# Notes on a shell that was not there

**The first attempt below is wrong.** I keep it because its error turns a cutoff in $Q$ into an atomic shell.

## Conventions and model

The task is electron diffraction of an IGZO film 30 nm thick, with data up to $Q_{\max}$ = 12 Å⁻¹. I take $Q=4\pi\sin\theta/\lambda$, with $2\theta$ the scattering angle, and suppose that the intensity has been reduced to a single-scattering structure factor $S(Q)$ that tends to 1 at large $Q$. With $F(Q)=Q[S(Q)-1]$, the reduced pair distribution function is

$$G(r)=\frac{2}{\pi}\int_0^{\infty}F(Q)\sin(Qr)\,dQ .$$

The data give the truncated function

$$G_c(r)=\frac{2}{\pi}\int_0^{Q_{\max}}F(Q)\sin(Qr)\,dQ .$$

My model is one sharp metal–oxygen shell at an assumed distance $r_0$ = 2.0 Å, with an assumed weighted neighbour count $N$ = 5. The pair weights are taken as independent of $Q$. Since $4\pi r^2\rho(r)=N\delta(r-r_0)$ for this shell, it contributes $(N/r_0)\,\delta(r-r_0)$ to $G$, and therefore $F(Q)=(N/r_0)\sin(Qr_0)$. I leave out all other shells and the smooth density term, so every feature of the model curve comes from this one shell.

## The wrong attempt

I compute $G_c$ from the model and list its maxima. The main one lies at 2.003 Å. The next one to the right lies at 2.637 Å, with 14.0 % of the main height.

Then I write the line that everything else rests on:

$$G_c(r)=G(r),\quad\text{so each maximum of } G_c \text{ is an atomic shell.}\qquad\text{(wrong)}$$

For shells with the same peak shape, the height in $G$ is proportional to the neighbour count divided by the distance. With subscripts 0 for the main maximum and 1 for the side maximum, and $h$ for height, I get

$$N_1=N\,\frac{h_1}{h_0}\,\frac{r_1}{r_0'} ,$$

where $r_0'$ is the position of the main maximum. This gives $N_1$ = 0.920.

**Wrong answer:** the metal atoms have a second oxygen shell at 2.64 Å with 0.920 neighbours, and the total count is 5.92.

## The symptom

I repeat the transform of the same $F(Q)$, but stop at 9 Å⁻¹.

| Cutoff (Å⁻¹) | Main maximum (Å) | Side maximum (Å) |
|---:|---:|---:|
| 12 | 2.003 | 2.637 |
| 9 | 2.001 | 2.840 |

The main maximum moves by 0.0022 Å, the side maximum by 0.204 Å. If $G_c$ were $G$, neither position could depend on where I stopped the integral.

The spacing between the two maxima grows by a factor of 1.33, while the ratio of the cutoffs is 1.33. The spacing thus follows $1/Q_{\max}$ closely, which points to the transform as its source.

The main maxima of both curves stand almost exactly at $r_0$, while the first side maximum to the right lies farther out for the lower cutoff. The curves are the model's $G_c(r)$ for cutoffs of 12 and 9 Å⁻¹, with $r_0$ = 2.0 Å and $N$ = 5 held fixed.

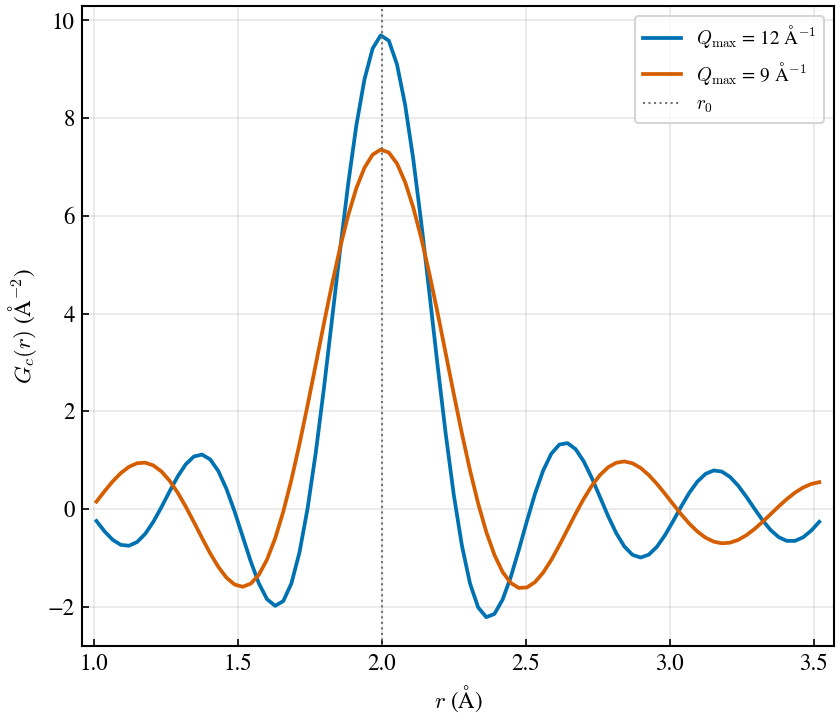

## The faulty line

The faulty line is $G_c(r)=G(r)$. The height rule after it compares two shells, but the side maximum has no shell behind it. I have to find what the cutoff does to a single shell before I can assign any maximum.

## The mended derivation

The inverse sine transform is $F(Q)=\int_0^\infty G(r')\sin(Qr')\,dr'$. I insert it into $G_c$ and do the $Q$ integral first:

$$\frac{2}{\pi}\int_0^{Q_{\max}}\sin(Qr)\sin(Qr')\,dQ=K(r-r')-K(r+r'),\qquad K(r)=\frac{\sin(Q_{\max}r)}{\pi r}.$$

Extending $G$ to negative $r$ as an odd function joins the two terms:

$$G_c(r)=\int_{-\infty}^{\infty}G(r')\,K(r-r')\,dr' .$$

The sharp cutoff is therefore a convolution with $K$. For my single shell,

$$G_c(r)=\frac{N}{\pi r_0}\left[\frac{\sin Q_{\max}(r-r_0)}{r-r_0}-\frac{\sin Q_{\max}(r+r_0)}{r+r_0}\right].$$

The second term is the image of the shell at $-r_0$.

**Width.** With $x=Q_{\max}r$, the kernel is proportional to $\sin x/x$. It falls to half its central value at $x$ = 1.895, so its full width at half maximum is 3.79$/Q_{\max}$. At the present cutoff this is 0.316 Å.

**Ripples.** The extrema away from the centre satisfy

$$x\cos x-\sin x=0,\quad\text{or}\quad \tan x=x .$$

The first positive side maximum is at $x_r$ = 7.725. There $\sin x_r/x_r=\cos x_r=1/\sqrt{1+x_r^2}$, which is 12.8 % of the central height. The kernel alone puts this maximum at $r_0+x_r/Q_{\max}$ = 2.644 Å. The image term shifts it to the 2.637 Å that I had called a shell.

**Merging.** I leave out the image terms here. Two sharp shells with equal $N/r$, a distance $d$ apart, then give two equal kernels. At their midpoint the slope vanishes by symmetry, and the curvature has the sign of $(\sin x/x)''$ at $x=Q_{\max}d/2$. Differentiating,

$$\left(\frac{\sin x}{x}\right)''=\frac{q(x)}{x^3},\qquad q(x)=(2-x^2)\sin x-2x\cos x .$$

Here $q(0)=0$ and $q'(x)=-x^2\cos x$. So $q$ first falls below zero, turns at $x=\pi/2$, and then rises through its first positive zero at $x_m$ = 2.082. Up to that point the midpoint is a maximum. As $d$ grows from zero, a dip first opens at

$$d_m=\frac{2x_m}{Q_{\max}},$$

which is 4.16$/Q_{\max}$, or 0.347 Å here. This limit is somewhat larger than the full width at half maximum: two such shells separated by exactly that width still have no dip between them.

The false shell stands 0.633 Å from the main maximum, farther than $d_m$. A spacing above the merging limit therefore does not prove that a maximum is a shell. I have to compare it with the ripple of the neighbouring peak at the same cutoff.

## Size of the error

**Corrected answer:** the model has one shell, at 2.0 Å with 5 neighbours. Subtracting its truncated contribution, image term included, removes the side maximum completely and leaves a second-shell count of zero.

In the model at $Q_{\max}$ = 12 Å⁻¹, my slip did the following:

- It invented 0.920 neighbours at 2.64 Å and so raised the total count by 18.4 %.
- It moved the count-weighted mean metal–oxygen distance from 2.0 Å to 2.10 Å, an error of 0.10 Å.

The film thickness does not appear in $K$. Under the premises above, the resolution of these data is set by $Q_{\max}$.